# Kinetic energy and pressure of the relativistic electron gas

Model the conduction electrons of aluminium as a homogeneous, spin-unpolarised, non-interacting gas at zero temperature, with an assumed density parameter $r_s$ = 2.07. Here $r_s$ is the radius, in Bohr radii $a_0$, of a sphere of volume $1/n$, and $n$ is the electron density. Each momentum state up to $p_F=\hbar k_F$ holds two electrons, so $n=k_F^3/(3\pi^2)$. Define

$$\beta=\frac{\hbar k_F}{mc},\qquad \eta=\sqrt{1+\beta^2},\qquad \lambda_C=\frac{\hbar}{mc}.$$

The kinetic energy density $t$ excludes the rest energy. The subscript NR marks the leading term for small $\beta$.

## A wrong attempt

**This section reaches a wrong answer. Look for the faulty line as you read.**

For $p<mc$, the kinetic energy of one electron expands as

$$\varepsilon(p)=\sqrt{p^2c^2+m^2c^4}-mc^2=\frac{p^2}{2m}-\frac{p^4}{8m^3c^2}+\dots$$

Averages over the filled sphere are needed:

1. $\langle p^2\rangle=\dfrac{3}{p_F^3}\displaystyle\int_0^{p_F}p^4\,dp=\tfrac35p_F^2$.
2. $\langle p^4\rangle=\langle p^2\rangle^2=\tfrac{9}{25}p_F^4$.
3. Hence $\dfrac{t}{n\,mc^2}=\tfrac{3}{10}\beta^2-\tfrac{9}{200}\beta^4+\dots$

The attempt concludes

$$\frac{t}{t_{NR}}=1-\frac{3}{20}\beta^2+\dots\qquad\textbf{(wrong)}$$

## The symptom

**Stop and predict.** Add a few electrons to the gas at fixed volume. Which kinetic energy does each one bring?

The lowest empty states lie at the Fermi surface, so $dt/dn=\varepsilon(p_F)$. In units of $mc^2$ this is $\tfrac12\beta^2-\tfrac18\beta^4+\dots$

Now differentiate the attempted result, using $n\propto\beta^3$:

$$\frac{1}{mc^2}\frac{dt}{dn}=\frac{1}{3\beta^2}\frac{d}{d\beta}\left[\beta^3\left(\tfrac{3}{10}\beta^2-\tfrac{9}{200}\beta^4\right)\right]=\tfrac12\beta^2-\tfrac{21}{200}\beta^4.$$

The first term agrees. The second should be $-\tfrac{25}{200}\beta^4$, so the fault lies in the quartic average.

## The faulty line

**Stop and predict.** What would have to be true of the electrons for line 2 to hold?

The difference $\langle p^4\rangle-\langle p^2\rangle^2$ is the variance of $p^2$. It vanishes if all electrons share one value of $p^2$, but a filled sphere contains all values from 0 to $p_F^2$. Line 2 must read

$$\langle p^4\rangle=\frac{3}{p_F^3}\int_0^{p_F}p^6\,dp=\frac37p_F^4.$$

The variance is therefore $\tfrac{12}{175}p_F^4$. With the mended average,

$$\frac{t}{n\,mc^2}=\frac{3}{10}\beta^2-\frac{3}{56}\beta^4+\dots,\qquad \frac{t}{t_{NR}}=1-\frac{5}{28}\beta^2+\dots$$

Its derivative with respect to $n$ now gives the required $-\tfrac18\beta^4$.

## The mended derivation for any $\beta$

Sum the unexpanded energy over the sphere, with $p=mc\,x$:

$$t=\frac{mc^2}{\pi^2\lambda_C^3}\int_0^\beta x^2\left(\sqrt{1+x^2}-1\right)dx.$$

The integral gives

$$t=\frac{mc^2}{8\pi^2\lambda_C^3}\left[\beta\eta(1+2\beta^2)-\operatorname{arsinh}\beta\right]-n\,mc^2.$$

**Stop and predict.** How does the pressure follow from $t(n)$?

At fixed electron number $N$ the energy is $E=V\,t(N/V)$, so $P=-dE/dV=n\,dt/dn-t$. Since $dt/dn=mc^2(\eta-1)$,

$$P=\frac{mc^2}{8\pi^2\lambda_C^3}\left[\beta\eta\left(\tfrac23\beta^2-1\right)+\operatorname{arsinh}\beta\right].$$

The two limits are

$$P\to\frac{mc^2\beta^5}{15\pi^2\lambda_C^3}\quad(\beta\to0),\qquad P\to\frac{mc^2\beta^4}{12\pi^2\lambda_C^3}\quad(\beta\to\infty).$$

Because $\beta\propto n^{1/3}$, the pressure passes from $n^{5/3}$ to $n^{4/3}$.

The passage from $n^{5/3}$ to $n^{4/3}$ is plotted here as $P/(n\,mc^2)$ against $\beta$, together with the two limits, which become $\beta^2/5$ and $\beta/4$ after this division. The full result leaves the first line and bends over to the second, staying below both. The two lines cross at $\beta$ = 1.25.

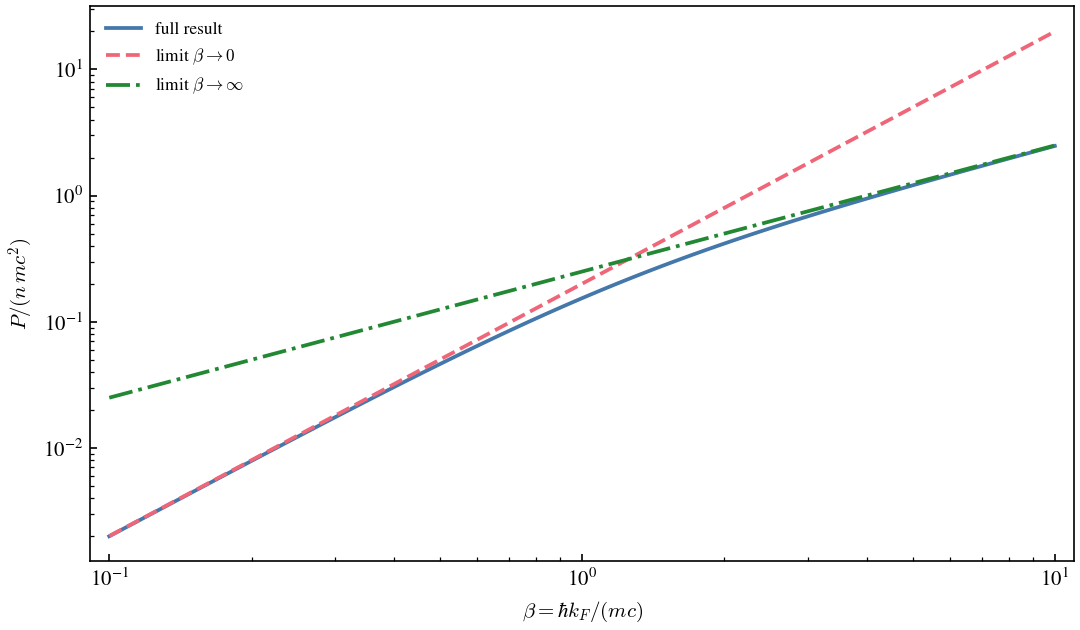

## Size of the error in the aluminium model

The density parameter gives $k_F=(9\pi/4)^{1/3}/(r_sa_0)$ = 17.5 nm⁻¹ and $\beta$ = 0.00677.

**Stop and predict.** Does the slip make the energy too high or too low?

It makes $\langle p^4\rangle$ too small, so too little is subtracted and the energy is too high. To leading order:

| Quantity | Value |
|---|---|
| Correct reduction of $t/t_{NR}$, $\tfrac{5}{28}\beta^2$ | 8.17 × 10⁻⁶ |
| Reduction with the slip, $\tfrac{3}{20}\beta^2$ | 6.87 × 10⁻⁶ |
| Excess energy per electron, $\tfrac{3}{350}\beta^4mc^2$ | 9.18 × 10⁻⁶ eV |
| Excess pressure, $\tfrac{2}{175}\beta^4n\,mc^2$ | 3.56 × 10⁵ Pa |
| Leading pressure, $\tfrac15\beta^2n\,mc^2$ | 1.36 × 10¹¹ Pa |

The pressure error follows by applying $P=n^2\,d(t/n)/dn$ to the excess energy per electron. The slip loses $\tfrac{4}{25}$ of the leading relativistic correction, whatever the density. As a fraction of the whole kinetic energy, the error is $\beta^2/35$, or 1.31 × 10⁻⁶ in this model.